# Shrinkage of alumina replicas: a one-cell model

**Result.** A polymer domain binds metal and is then removed, leaving dense oxide. Let $v$ be the oxide volume divided by the original domain volume. With equal shrinkage in all free directions,

$$
v=nm\Omega,\qquad \frac{w'}{w}=v^{1/2}\ \text{(long line)},\qquad \frac{D'}{D}=v^{1/3}\ \text{(free-standing post)}.
$$

Primes mark the replica. One cell with one binding site suffices to derive both exponents.

## Conventions and premises

- $n$: binding sites per volume of the domain before infiltration.
- $m$: mean number of metal atoms per site that end up in the oxide.
- $\Omega$: volume of dense oxide per metal atom, oxygen included. For $\mathrm{Al_2O_3}$ it is half the volume per formula unit.
- The polymer leaves completely, and the oxide has no pores. Hence $0<v\le 1$ for a replica that does not expand.
- Line: length fixed, width and height free down to the foot.
- Post: height and both transverse directions free, also at the foot.

## The smallest model

Take a cubic cell of side $a$ holding one site, so $n=1/a^3$. After polymer removal the cell holds $m$ metal atoms and has volume $m\Omega$. Its volume ratio is

$$
v=\frac{m\Omega}{a^3}=nm\Omega .
$$

Let the cell edges change by factors $\lambda_i$, and use the logarithmic strains $e_i=\ln\lambda_i$. A fixed direction has $e_i=0$. With $d$ free directions, the volume condition is

$$
\prod_{i=1}^{d}\lambda_i=v
\quad\Longleftrightarrow\quad
\sum_{i=1}^{d}e_i=\ln v\equiv L .
$$

This is one condition on $d$ strains. The model closes it with a deformation energy of equal stiffness $K>0$ in every direction:

$$
E=\frac K2\sum_{i=1}^{d}e_i^2 .
$$

**Closed solution.** Expand the square about the mean strain $L/d$:

$$
\sum_i\left(e_i-\frac Ld\right)^2
=\sum_i e_i^2-\frac{2L}{d}\sum_i e_i+\frac{L^2}{d}
=\sum_i e_i^2-\frac{L^2}{d}.
$$

Therefore

$$
E=\frac K2\left[\frac{L^2}{d}+\sum_i\left(e_i-\frac Ld\right)^2\right].
$$

The second term is non-negative and vanishes at $e_i=L/d$ for all $i$. This is the unique minimum, and

$$
\lambda_i=e^{L/d}=v^{1/d}.
$$

- Line, $d=2$: width and height each keep $v^{1/2}$.
- Post, $d=3$: height and both transverse edges each keep $v^{1/3}$.

The stiffness $K$ cancels from the shape.

**From one cell to a whole domain.** Let the energy of a domain be the sum of its cell energies, with the volume condition in each cell. Each term is at least the one-cell minimum. Identical cells at that minimum fit together without gaps, so the whole domain reaches the bound. A line $N$ cells wide goes from $Na$ to $Nav^{1/2}$; the ratio does not depend on $N$.

## Numbers for a model alumina line

The model lamella stands for PMMA, with these inputs:

- assumed cell side $a=$ 0.5 nm, hence $n=$ 8 nm$^{-3}$;
- assumed oxide volume $\Omega=$ 0.03 nm$^3$ per Al atom;
- assumed loading $m=$ 2 Al atoms per site;
- given lamella width $w=$ 12 nm, height $h=$ 24 nm and period $P=$ 24 nm.

The lamella is 24 cells wide and 48 cells high. The oxide fraction is $v=$ 0.480.

| Quantity | Before | After |
|---|---:|---:|
| Line width (nm) | 12 | 8.31 |
| Line height (nm) | 24 | 16.6 |
| Post diameter (nm) | 12 | 9.40 |
| Post height (nm) | 24 | 18.8 |

The post is given the same initial width and height as the line, and the same $v$.

**Volume check.** A slice of the line of length $a$ has final volume $w'h'a=$ 69.1 nm$^3$. Counting atoms gives $(w/a)(h/a)m\Omega=$ 69.1 nm$^3$.

**Gap.** Let the substrate hold the centre of each line in place. The period stays $P$, and the gap grows from $P-w=$ 12 nm to $P-w'=$ 15.7 nm.

The same $n$ and $\Omega$ with other assumed loadings give:

| $m$ | $v$ | Line keeps $v^{1/2}$ | Post keeps $v^{1/3}$ |
|---:|---:|---:|---:|
| 1 | 0.240 | 0.490 | 0.621 |
| 2 | 0.480 | 0.693 | 0.783 |
| 3 | 0.720 | 0.849 | 0.896 |
| 4 | 0.960 | 0.980 | 0.986 |

For $0<v<1$ the post keeps the larger fraction of its transverse size, because the same volume loss is shared among three directions instead of two.

The plot below shows the retained fractions of line width and post diameter against the oxide fraction $v$, with equal shrinkage in all free directions. The post curve lies above the line curve, and the two meet at $v=1$, where nothing shrinks. The vertical line marks the model alumina at $v=$ 0.480.

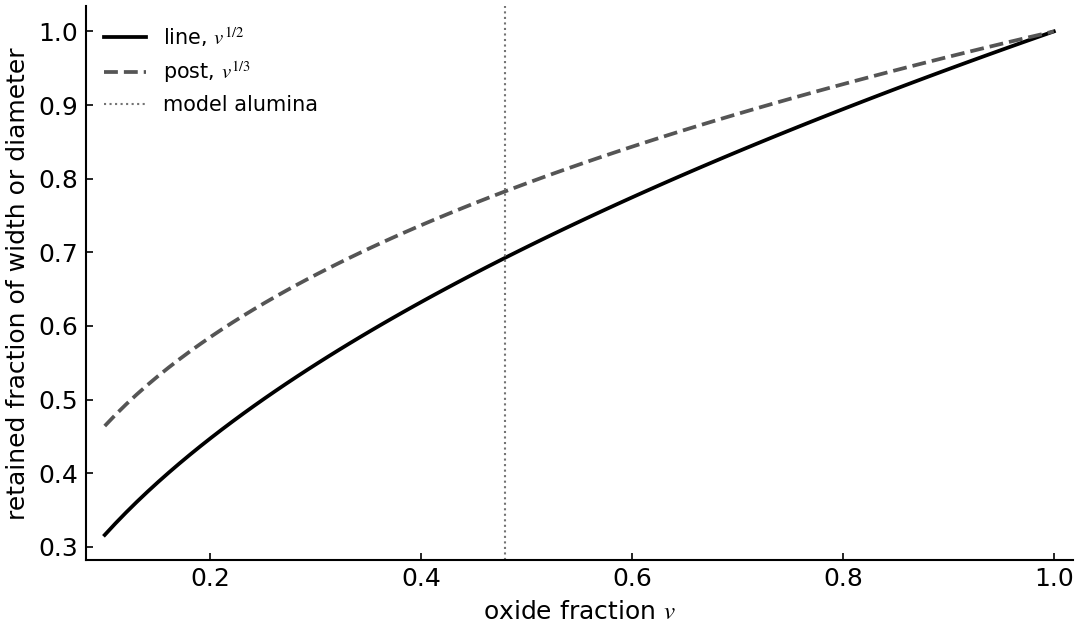

## Comparison with the general statement

Take a domain of any shape and volume $V$. It contains $nV$ sites and $nmV$ metal atoms, so the oxide volume is

$$
V'=nmV\Omega=vV .
$$

Now assume one common factor $s$ along $d$ free directions and the factor 1 along the others. The map multiplies every volume by $s^d$. Hence

$$
s^dV=vV\quad\Rightarrow\quad s=v^{1/d}.
$$

This agrees with the cell model for every $0<v\le1$. It also covers a round post: the map scales every transverse chord by $s$, so $D'/D=v^{1/3}$.

The general statement assumes equal shrinkage; the cell model obtains it from equal stiffness.

**What unequal stiffness changes.** For the line, replace the energy by

$$
E=\tfrac12k_we_w^2+\tfrac12k_he_h^2,\qquad e_w+e_h=L,\qquad k_w,k_h>0.
$$

Inserting $e_h=L-e_w$ and setting $dE/de_w=0$ gives

$$
k_we_w=k_h(L-e_w)
\quad\Rightarrow\quad
\frac{w'}{w}=v^{k_h/(k_w+k_h)},\qquad
\frac{h'}{h}=v^{k_w/(k_w+k_h)}.
$$

The second derivative $k_w+k_h$ is positive, so this is the minimum. The product of the two factors is still $v$. Volume balance thus fixes the cross-section area, while the square root for the width needs $k_w=k_h$.

With an assumed ratio $k_h/k_w=$ 2, the model line ends at a width of 7.36 nm and a height of 18.8 nm, instead of 8.31 nm and 16.6 nm.

## Consequences for pattern transfer

**Aspect ratio.** With equal shrinkage, $h'/w'=h/w$ for the line, and likewise for the post.

**Loading for a target width.** Invert the line law:

$$
m=\frac{1}{n\Omega}\left(\frac{w'}{w}\right)^2 .
$$

A given target of 9 nm requires $m=$ 2.34 in this model.

**Loading error.** At fixed $n$ and $\Omega$,

$$
\frac{d\ln w'}{d\ln m}=\frac12,\qquad
\frac{d\ln D'}{d\ln m}=\frac13 .
$$

For a given finite rise of 10 % in $m$, the size ratios are $(1+f)^{1/2}$ and $(1+f)^{1/3}$, where $f$ is the fractional rise. The line widens by 4.88 %, the post by 3.23 %.

**Line and post from the same fill.** Eliminating $v$ gives

$$
\frac{D'}{D}=\left(\frac{w'}{w}\right)^{2/3}.
$$

A line width ratio therefore predicts the post diameter ratio without separate values of $n$, $m$ or $\Omega$, provided both share the same $v$ and each shrinks equally in its free directions.